Non-additive hard mixtures in one dimension: solution by transfer matrix

1. Model and conventions

A pore that holds molecules in single file is modelled as a line segment of length L. The aim is to find the pressure, the loading and the composition in the pore from the state of the gas outside it. Four premises define the model.

Premise 1. The particles obey classical statistical mechanics at temperature T. Their centres lie on the segment 0 ≤ y ≤ L, along which the wall potential is uniform. There is a finite number of species, labelled i, j, k.

Premise 2. Two particles of species i and j have infinite energy if their centres are closer than a contact distance σ_ij, and zero energy otherwise. The contact distances are finite, with σ_ij = σ_ji ≥ 0. The mixture is called additive if σ_ij = (σ_ii + σ_jj)/2 for every pair, and non-additive otherwise.

Premise 3. For all species i, j, k,

σ_ik ≤ σ_ij + σ_jk.   (1)

If three consecutive particles i, j, k satisfy their two neighbour constraints, the outer two are at least σ_ij + σ_jk apart, so by (1) they do not overlap. Repeating the argument along the file shows that the constraints between nearest neighbours imply all the others. For two species A and B, condition (1) reduces to σ_AA ≤ 2σ_AB and σ_BB ≤ 2σ_AB.

Premise 4. The pore is in equilibrium with a reservoir that fixes the chemical potential μ_i of each species. All particle numbers and all sequences of species take part in this equilibrium.

Write β = 1/(k_B T), with k_B the Boltzmann constant. The activity of species i is z_i = exp(βμ_i)/Λ_i, where the length Λ_i collects the one-particle contributions of momentum, internal and transverse motion, and binding to the wall. Each activity is positive and finite and has the dimension of an inverse length.

The grand partition function Ξ(L) is the sum of the statistical weights of all configurations. In one dimension the pressure P is a force, and the reduced pressure p = βP is an inverse length, defined for a long pore by

p = lim (ln Ξ)/L as L → ∞.   (2)

All thermodynamic results below hold under Premises 1 to 4 in this limit.

2. The partition function as a sum over sequences

The N-particle term of Ξ is 1/N! times a sum over the species of each particle and an integral over all positions. An allowed configuration has as its weight the product of the activities of its particles. After the sum over species, the N! orderings of the positions contribute equally. We therefore keep the single ordering y_1 < y_2 < … < y_N and cancel the factor 1/N!.

Let a_1, …, a_N be the species read from left to right. The sum of the contact distances along this sequence is

D = σ(a_1, a_2) + σ(a_2, a_3) + … + σ(a_(N−1), a_N),

where σ(i, j) stands for σ_ij. Shift each particle to the left by the sum of the contact distances that precede it. The shift has unit Jacobian and turns the file into N ordered points, with no further constraint, on a segment of length L − D. Their configuration volume is (L − D)^N/N! if L > D and zero otherwise. Hence

Ξ(L) = 1 + Σ_(N≥1) Σ_sequences z(a_1) … z(a_N) (L − D)^N/N!,   (3)

where z(i) stands for z_i and sequences with D ≥ L are omitted.

The limit (2) exists for the following reason. Cut the segment into parts of lengths L_1 and L_2. Dropping the constraint across the cut cannot remove any configuration, so Ξ(L_1 + L_2) ≤ Ξ(L_1) Ξ(L_2). Dropping all constraints gives 1 ≤ Ξ(L) ≤ exp(L Σ_i z_i). Thus ln Ξ is subadditive and bounded on finite intervals, and Fekete's lemma guarantees that (ln Ξ)/L converges. The same bounds give p ≤ Σ_i z_i.

3. The transfer matrix

In (3) the neighbour pairs are coupled through the power of L − D. A Laplace transform in L separates them. Define, for real s > 0,

G(s) = ∫_0^∞ exp(−sL) Ξ(L) dL.

By (2), the integral converges for s > p and diverges for s < p. The pressure can therefore be found by locating the boundary of convergence.

All terms of (3) are non-negative, so they may be transformed one by one. The substitution L = D + y gives

∫_D^∞ exp(−sL) (L − D)^N/N! dL = exp(−sD)/s^(N+1).   (4)

The right side is a product of one factor exp(−sσ_ij)/s for each of the N − 1 neighbour pairs and one factor 1/s for each of the two ends. Split every activity into two square roots, one for each side of its particle, and define the vector u and the symmetric transfer matrix K by

u_i = √z_i,   K_ij(s) = √(z_i z_j) exp(−sσ_ij)/s.   (5)

A sequence then contributes 1/s² times a chain of N − 1 matrix elements, closed by a component of u at each end. Summing over the species of each particle is matrix multiplication, so

G(s) = 1/s + (1/s²) Σ_(N≥1) uᵀ K^(N−1) u,   (6)

where ᵀ denotes the transpose. The term 1/s comes from the empty pore.

4. The equation for the pressure

Every element of K is positive. By the Perron–Frobenius theorem, K has a simple positive eigenvalue λ(s) that exceeds the modulus of every other eigenvalue, and its eigenvector v has positive components. We normalise it by Σ_i v_i² = 1.

Expand u in the orthonormal eigenvectors of K. For large N, the term uᵀ K^(N−1) u approaches (u·v)² λ^(N−1) in ratio, and u·v is positive because both vectors have positive components. The series (6) therefore converges if λ(s) < 1 and diverges if λ(s) ≥ 1.

The first-order change of a simple eigenvalue of a symmetric matrix is δλ = vᵀ (δK) v. Differentiating (5) with respect to s gives

∂λ/∂s = −Σ_ij v_i K_ij v_j (1/s + σ_ij) < 0.   (7)

As s → 0, λ diverges, because it is at least as large as any diagonal element of K. As s → ∞, λ tends to zero, because it cannot exceed the sum of all elements. So λ passes through 1 once, and that point is the boundary of convergence:

λ(p) = 1.   (8)

At this point the matrix with elements δ_ij − K_ij is singular, where δ_ij is 1 for i = j and 0 otherwise. Multiplying row i by √z_i and dividing column j by √z_j leaves its determinant unchanged. The result is

det[δ_ij − z_i exp(−pσ_ij)/p] = 0.   (9)

Equation (9) is also satisfied wherever a smaller eigenvalue equals 1. For s > p, however, all eigenvalues have modulus below 1 and the determinant cannot vanish. The reduced pressure is therefore the largest positive root of (9).

5. Densities and neighbour statistics

A simple eigenvalue depends analytically on the matrix elements, and the derivative (7) is nonzero. By the implicit function theorem, p is an analytic function of the activities for all positive, finite z_i.

The mean number of particles of species i is ∂ln Ξ/∂ln z_i. Since ln Ξ is convex in ln z_i and the limit (2) is differentiable, the derivative and the limit may be exchanged. The number per unit length is then ρ_i = ∂p/∂ln z_i, and differentiating (8) gives

ρ_i = −(∂λ/∂ln z_i)/(∂λ/∂s) at s = p.   (10)

Define, at s = p,

w_ij = v_i K_ij v_j.

Because Kv = v there, these numbers obey Σ_j w_ij = v_i² and Σ_ij w_ij = 1. The activity z_i enters row i and column i of K as a square root, so each contributes v_i²/2 to the derivative, and ∂λ/∂ln z_i = v_i². Insert this and (7) into (10). With the total density ρ = Σ_i ρ_i and the mole fractions x_i = ρ_i/ρ, we obtain

x_i = v_i²,   1/ρ = 1/p + Σ_ij w_ij σ_ij.   (11)

To interpret w_ij, give a counting factor t to each neighbour pair that has i on the left and j on the right. This multiplies the single element K_ij by t, so ∂λ/∂ln t = w_ij at t = 1. The argument that led to (10) then gives ρw_ij such pairs per unit length. Thus w_ij is the fraction of neighbour pairs of that type, and (11) splits the length per particle into a free length 1/p and a mean contact distance.

6. Two species

For species A and B, equation (9) reads

[1 − z_A exp(−pσ_AA)/p] [1 − z_B exp(−pσ_BB)/p] = z_A z_B exp(−2pσ_AB)/p².   (12)

Its largest root is selected by setting the larger eigenvalue of the 2 × 2 matrix equal to 1:

(K_AA + K_BB)/2 + √[(K_AA − K_BB)²/4 + K_AB²] = 1.   (13)

Write w = w_AB = w_BA. The sum rules give w_AA = x_A − w and w_BB = x_B − w. By definition w_AA = x_A K_AA and w_BB = x_B K_BB, so

w = x_A (1 − K_AA) = x_B (1 − K_BB).   (14)

With x_A + x_B = 1, this fixes the composition:

x_A = (1 − K_BB)/(2 − K_AA − K_BB).   (15)

The equation of state can also be written without the activities. Measure the non-additivity by

Δ = 2σ_AB − σ_AA − σ_BB.

In the ratio w²/(w_AA w_BB), the eigenvector components and the activities cancel and leave exp(−pΔ). Therefore

w² exp(pΔ) = (x_A − w)(x_B − w).   (16)

With the abbreviations q = x_A x_B and E = exp(pΔ) − 1, this is the quadratic Ew² + w = q. As w runs from zero to the smaller mole fraction, the left side of (16) rises from zero and the right side falls to zero, so one root lies in that interval. It is

w = 2q/(1 + Q),   Q = √(1 + 4qE) = 1 + 2Ew.   (17)

Since E > −1 and 4q ≤ 1, Q is real and positive. Substituting the pair fractions into (11) gives the equation of state

1/ρ = 1/p + x_A σ_AA + x_B σ_BB + wΔ,   (18)

and solving (14) for the activities gives

z_A = p exp(pσ_AA) (1 − w/x_A),   z_B = p exp(pσ_BB) (1 − w/x_B).   (19)

For Δ = 0 we have Q = 1 and w = x_A x_B, the value for a random sequence. Equation (14) then gives K_AA = x_A and K_BB = x_B, so the additive mixture obeys

x_i = z_i exp(−pσ_ii)/p,   p = z_A exp(−pσ_AA) + z_B exp(−pσ_BB).   (20)

For Δ > 0 we have Q > 1, and unlike neighbours are rarer than in a random sequence. For Δ < 0 they are more frequent. Each unbroken run of A particles ends in one AB pair, so the mean number of particles in such a run is

n_A = x_A/w.   (21)

7. Absence of demixing

Demixing means that two phases of different composition coexist at the same temperature, pressure and chemical potentials. It is excluded if the Gibbs energy per particle, g = x_A μ_A + x_B μ_B, is strictly convex in x_A at fixed T and p. The slope of g is μ_A − μ_B, so its curvature is k_B T times the derivative of ln(z_A/z_B).

Let a prime denote d/dx_A at fixed T and p, with x_B = 1 − x_A. Differentiating Ew² + w = q gives w′ = (x_B − x_A)/Q. From (19),

[ln(z_A/z_B)]′ = (1 − w′)/(x_A − w) + (1 + w′)/(x_B − w) − 1/q.

By (16), the first two fractions have the common denominator (1 + E)w². Their combined numerator is

1 − 2w − (x_A − x_B)²/Q = [(1 − 2w)Q − 1 + 4q]/Q = 2w(1 + E)/Q.

The first equality uses (x_A − x_B)² = 1 − 4q, and the second uses Q = 1 + 2Ew and q = Ew² + w. The derivative is thus 2/(wQ) − 1/q. Inserting 2/w = (1 + Q)/q from (17) yields

βg″ = 1/(x_A x_B Q) > 0.   (22)

A positive Δ increases Q and lowers the curvature, but Q is finite at every finite pressure. The mixture therefore does not demix at any finite pressure, whatever the sign of Δ.

8. The Widom–Rowlinson line

In the Widom–Rowlinson model, like particles do not interact and unlike particles exclude each other: σ_AA = σ_BB = 0 and σ_AB = σ > 0. Condition (1) holds, and Δ = 2σ. Equation (12) becomes

(1 − z_A/p)(1 − z_B/p) = z_A z_B exp(−2pσ)/p².   (23)

At equal activities, z_A = z_B = z, the eigenvalues of K are (z/s)[1 ± exp(−sσ)]. The larger one carries the plus sign, so (8) gives

p = z[1 + exp(−pσ)].   (24)

Equation (15) gives x_A = x_B = 1/2. Then Q = exp(pσ) and w = 1/(2[1 + exp(pσ)]), and (18) and (21) become

1/ρ = 1/p + σ/[1 + exp(pσ)],   n_A = 1 + exp(pσ).   (25)

Because pσ < 1 + exp(pσ), the second term of 1/ρ is smaller than the first, and so p < 2ρ. A finite density thus implies a finite pressure. The runs of like particles lengthen exponentially with p, but they stay finite, and by (22) there is no demixing at any finite density.

9. Illustration: methane and ethane in a zeolite channel

Consider a model zeolite channel, taken as a long single-file pore in a dielectric film exposed to a process gas of methane (A) and ethane (B). The assumed contact distances are σ_AA = 0.40 nm, σ_BB = 0.50 nm and σ_AB = 0.48 nm. They satisfy (1) and give Δ = 0.060 nm. All results in this section belong to the model with its assumed parameters.

The gas is taken to be ideal, so each activity is proportional to the partial pressure f_i of that species: z_i = H_i f_i. As the activities tend to zero, so does p, and the exponentials in (5) tend to 1. Then v is parallel to u, and (8) and (11) give ρ_i/z_i → 1. The coefficient H_i is therefore the Henry coefficient, the loading per unit length and unit partial pressure in a nearly empty channel. We assume H_A = 0.01 nm⁻¹ kPa⁻¹ and H_B = 0.1 nm⁻¹ kPa⁻¹.

At T = 300 K, let the partial pressures be f_A = 900 kPa and f_B = 100 kPa. The activities are z_A = 9 nm⁻¹ and z_B = 10 nm⁻¹. Solving (13) numerically gives p = 3.598 nm⁻¹, which corresponds to an axial force P = k_B T p = 1.49 × 10⁻¹¹ N. At this root the matrix elements are

K_AA = 0.5931,   K_BB = 0.4599,   K_AB = 0.4688.

Equation (15) gives the methane fraction x_A = 0.570. Equation (17) gives w = 0.232, below the value x_A x_B = 0.245 for a random sequence of the same composition. In (18), the free length is 0.278 nm, the like-pair contact distances contribute 0.443 nm, and the term wΔ adds 0.0139 nm. The length per molecule is their sum, 0.735 nm.

Define the ethane selectivity as S = (x_B/x_A)/(f_B/f_A). The table compares the channel with an additive one, computed from (20) and (18) at the same activities, in which σ_AB is replaced by 0.45 nm.

Quantity | Non-additive | Additive
Reduced pressure p (nm⁻¹) | 3.60 | 3.67
Total loading ρ (nm⁻¹) | 1.36 | 1.40
Ethane fraction x_B | 0.430 | 0.435
Fraction of unlike pairs 2w | 0.464 | 0.492
Mean methane run n_A | 2.46 | 2.30
Selectivity S | 6.78 | 6.93

In a nearly empty channel the selectivity is H_B/H_A = 10, and both entries in the table lie below this value. For the additive channel, (20) gives

S = (H_B/H_A) exp[−p(σ_BB − σ_AA)],

so the reduction is the Boltzmann factor of the work P(σ_BB − σ_AA) needed to make room for the longer molecule. Relative to the additive channel, the assumed non-additivity lowers the total loading by 2.6 percent, the fraction of unlike neighbours by 5.6 percent and the ethane selectivity by a further 2.1 percent.

The fraction of unlike pairs responds most strongly to non-additivity of either sign, as the figure shows by plotting 2w, ρ and S, each divided by its additive value, against σ_AB at fixed σ_AA = 0.40 nm, σ_BB = 0.50 nm, z_A = 9 nm⁻¹ and z_B = 10 nm⁻¹. All three ratios fall as σ_AB grows from 0.25 nm, the smallest value that (1) allows. They cross 1 together at σ_AB = 0.45 nm, where Δ = 0, so a negative Δ would raise the three quantities that the assumed positive Δ lowers.

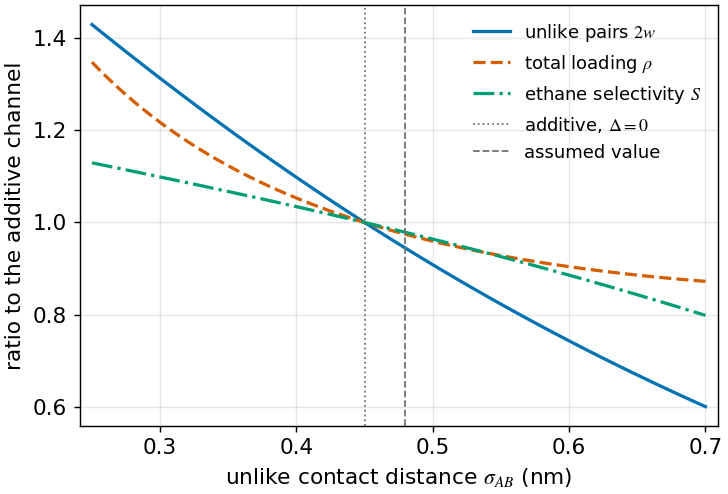

